# The J = 3/2 matrix of a 6p³ shell

**Lecturer:** Here is the problem. Take a model shell with bismuth's configuration $6p^3$, isolated from all other configurations. Measured from the $^4S$ term, its Coulomb term energies are assumed to be $E_D=$ 1.0 eV for $^2D$ and $E_P=$ 1.7 eV for $^2P$. The spin-orbit parameter is assumed to be $\zeta=$ 1.2 eV. Find the three $J=3/2$ levels and the composition of the lowest.

**Student:** The shell is half filled, so its spin-orbit energy vanishes. The levels are the term energies.

**Lecturer:** You are speaking of diagonal elements. We need the whole matrix of
$$H_{so}=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i ,$$
with $\mathbf l,\mathbf s$ in units of $\hbar$, so that $\zeta$ carries the energy. I use the Wigner–Eckart theorem as
$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\|T^k\|j'\rangle .$$
Then $\langle l\|\mathbf l\|l\rangle=\sqrt{l(l+1)(2l+1)}$ and $\langle s\|\mathbf s\|s\rangle=\sqrt{3/2}$. Let $u^{(1)}$ be the orbital vector with $\langle l\|u^{(1)}\|l\rangle=1$, and define $V^{(11)}_{qr}=\sum_i s_q(i)\,u_r(i)$. Hence
$$H_{so}=\zeta\sqrt{l(l+1)(2l+1)}\sum_q(-1)^qV^{(11)}_{q,-q}.$$

Couple $S$ and $L$, in that order, to $J$. Apply the theorem once to the spin and once to the orbital part. The sum over magnetic numbers of the four 3j symbols is a 6j symbol:
$$\langle SLJ|H_{so}|S'L'J\rangle=\zeta(-1)^{J+L+S'}\sqrt{l(l+1)(2l+1)}\begin{Bmatrix}L&S&J\\S'&L'&1\end{Bmatrix}\langle SL\|V^{(11)}\|S'L'\rangle .$$
It is diagonal in $J$ and $M$. The triangle conditions require $\Delta S,\Delta L=0,\pm1$, and exclude $S=S'=0$ and $L=L'=0$.

**Student:** How do I know that the phase is right?

**Lecturer:** Try one $p$ electron with $j=3/2$. The 6j symbol is $-1/6$ and the reduced element is $\sqrt{3/2}$, so you get $\zeta(-1)^3\sqrt6\,\sqrt{3/2}\,(-1/6)=\zeta/2$. That equals $\tfrac{\zeta}{2}[j(j+1)-l(l+1)-\tfrac34]$.

**Student:** The reduced element for three electrons is still unknown.

**Lecturer:** Split off the last electron:
$$|p^3SL\rangle=\sum_{\bar S\bar L}c_{\bar S\bar L}\,|(p^2\,\bar S\bar L)\,p;SL\rangle .$$
By antisymmetry each electron contributes equally, so $V^{(11)}$ gives three times the last electron's element. The reduced-element formula for an operator on the second part of a coupled system, used for spin and orbit, gives
$$\langle SL\|V^{(11)}\|S'L'\rangle=3\sqrt{\tfrac32}\sqrt{[S][S'][L][L']}\sum_{\bar S\bar L}c\,c'\,(-1)^{\bar S+\bar L+S+L+3/2}\begin{Bmatrix}\tfrac12&S&\bar S\\S'&\tfrac12&1\end{Bmatrix}\begin{Bmatrix}1&L&\bar L\\L'&1&1\end{Bmatrix},$$
where $[x]=2x+1$.

**Student:** And the coefficients $c$? I won't take them from a table on trust.

**Lecturer:** Then test them. The parents are antisymmetric in electrons 1 and 2. Recouple to the pair 2, 3 with quantum numbers $S'',L''$. Every symmetric pair, $S''+L''$ odd, must drop out:
$$\sum_{\bar S\bar L}c\sqrt{[\bar S][\bar L]}\begin{Bmatrix}\tfrac12&\tfrac12&\bar S\\\tfrac12&S&S''\end{Bmatrix}\begin{Bmatrix}1&1&\bar L\\1&L&L''\end{Bmatrix}=0 .$$
With the overall sign of each row free, I choose

| Term | parent ¹S | parent ³P | parent ¹D |
|---|---|---|---|
| ⁴S | 0 | 1 | 0 |
| ²P | $2/\sqrt{18}$ | $-3/\sqrt{18}$ | $-\sqrt5/\sqrt{18}$ |
| ²D | 0 | $1/\sqrt2$ | $-1/\sqrt2$ |

For $^2P$, leaving out $1/\sqrt{18}$, the forbidden pairs give

- $^3S$: $\tfrac13+\tfrac12-\tfrac56=0$
- $^1P$: $\tfrac13-\tfrac34+\tfrac5{12}=0$
- $^3D$: $\tfrac13-\tfrac14-\tfrac1{12}=0$

For $^2D$, leaving out $1/\sqrt2$, they give $\tfrac14-\tfrac14=0$ for $^1P$ and $-\tfrac{\sqrt5}{20}+\tfrac{\sqrt5}{20}=0$ for $^3D$. The $^4S$ term needs a parent with $\bar S=1$, which is $^3P$.

**Student:** Now show me that my diagonal elements vanish.

**Lecturer:** For $^2P$ the parent sum is proportional to $-\tfrac23+\tfrac14+\tfrac5{12}=0$. For $^2D$ the two parents cancel as $-1+1=0$. For $^4S$ the triangle $(0,0,1)$ fails. You were right about the diagonal.

Off the diagonal, $^4S$–$^2D$ has $\Delta L=2$ and vanishes. The other two elements are
$$\langle{}^4S\|V^{(11)}\|{}^2P\rangle=3\sqrt{\tfrac32}\,\sqrt{24}\;\frac1{\sqrt2}\cdot\frac19=\sqrt2 ,$$
$$\langle{}^2P\|V^{(11)}\|{}^2D\rangle=3\sqrt{\tfrac32}\,\sqrt{60}\left(\frac1{72}+\frac1{24}\right)=\sqrt{\tfrac52}.$$
At $J=3/2$ the outer 6j symbols are $-1/\sqrt{12}$ and $+1/\sqrt{12}$, with phases $+1$ and $-1$. The spin-orbit elements are therefore $-\zeta$ and $-\tfrac{\sqrt5}2\zeta$. In the order $^4S,{}^2P,{}^2D$,
$$H=\begin{pmatrix}0&-\zeta&0\\-\zeta&E_P&-\tfrac{\sqrt5}2\zeta\\0&-\tfrac{\sqrt5}2\zeta&E_D\end{pmatrix}.$$

**Student:** Two minus signs. If I had coupled $L$ before $S$, would the levels move?

**Lecturer:** No. Reversing the order multiplies each state by $(-1)^{S+L-J}$. Here that changes the sign of $^2D$ alone, which is a change of basis and leaves the eigenvalues as they are.

**Student:** I'd like a check that avoids parents altogether.

**Lecturer:** Act with $\sum_i\mathbf l_i\cdot\mathbf s_i$ on the $^4S$ determinant with $M=3/2$, labelled by $m_l$ and spin:
$$|1^+,0^+,-1^+|\;\to\;\tfrac1{\sqrt2}\left(|1^+,1^-,-1^+|+|1^+,0^+,0^-|\right).$$
The squared norm is 1. Since $^4S$ couples to $^2P$ alone, that element has magnitude $\zeta$.

Next set $E_P=E_D=0$. The matrix then has eigenvalues $0$ and $\pm\zeta\sqrt{1+\tfrac54}=\pm\tfrac32\zeta$. Independently, an electron has energy $\zeta/2$ for $j=\tfrac32$ and $-\zeta$ for $j=\tfrac12$. Three, two or one electrons in $j=\tfrac32$ each supply one state with $J=\tfrac32$, at $\tfrac32\zeta$, $0$ and $-\tfrac32\zeta$. The two lists agree.

**Student:** Fine. Put in the energies.

**Lecturer:** The off-diagonal magnitudes are 1.2 eV and 1.34 eV. Expanding $\det(H-E)=0$ gives
$$-E\left[(E_P-E)(E_D-E)-\tfrac54\zeta^2\right]-\zeta^2(E_D-E)=0 .$$
Each term is an energy cubed. The roots, measured from the uncoupled $^4S$ term, are

| Level | $E$ (eV) | above the lowest (eV) |
|---|---|---|
| 1 | −0.884 | 0 |
| 2 | 0.534 | 1.42 |
| 3 | 3.05 | 3.93 |

Their sum is the trace, $E_P+E_D=$ 2.70 eV.

The energies $E$ of the three $J=3/2$ levels, measured from the uncoupled $^4S$ term, are plotted against $\zeta$ with $E_D=$ 1.0 eV and $E_P=$ 1.7 eV held fixed; the vertical line marks $\zeta=$ 1.2 eV. They start from the term energies at $\zeta=0$, and as $\zeta$ grows the two lower levels fall while the highest rises.

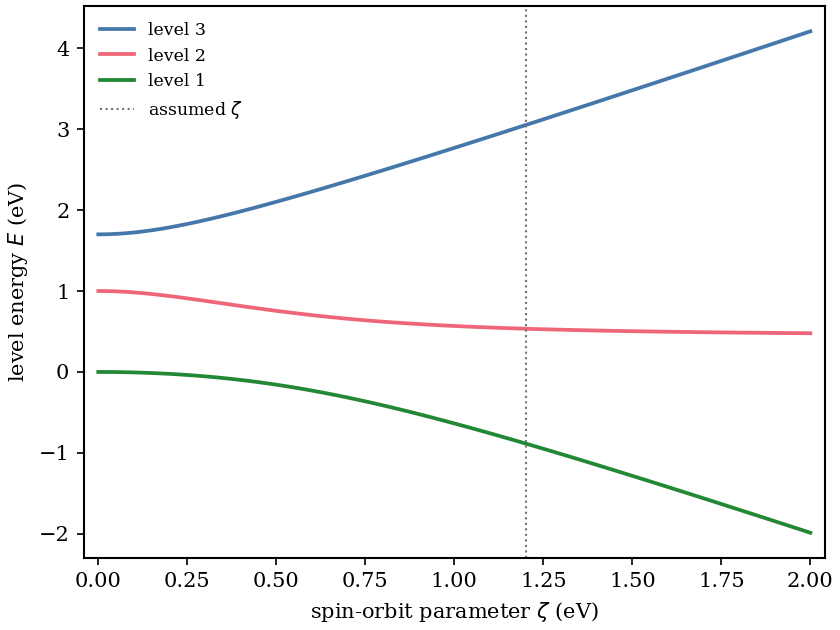

**Student:** And I can still call the lowest level $^4S_{3/2}$?

**Lecturer:** Calculate its weights. Let $a,b,d$ be the amplitudes of $^4S,{}^2P,{}^2D$. The first and third rows of $(H-E)v=0$ give
$$\frac ba=-\frac E\zeta,\qquad \frac da=-\frac{\sqrt5\,E}{2(E_D-E)} .$$
Both ratios are free of units. Normalisation gives
$$a^2=\left[1+\frac{E^2}{\zeta^2}+\frac{5E^2}{4(E_D-E)^2}\right]^{-1}.$$
For level 1 the weights are 0.550 of $^4S$, 0.299 of $^2P$ and 0.151 of $^2D$. In this model $^4S$ holds more than half, so the label names the largest component.

**Student:** But $^4S$ and $^2D$ have no matrix element between them.

**Lecturer:** They mix through $^2P$, which couples to both. Your vanishing diagonal removed the first-order shifts, while the off-diagonal elements lowered the ground level by 0.884 eV.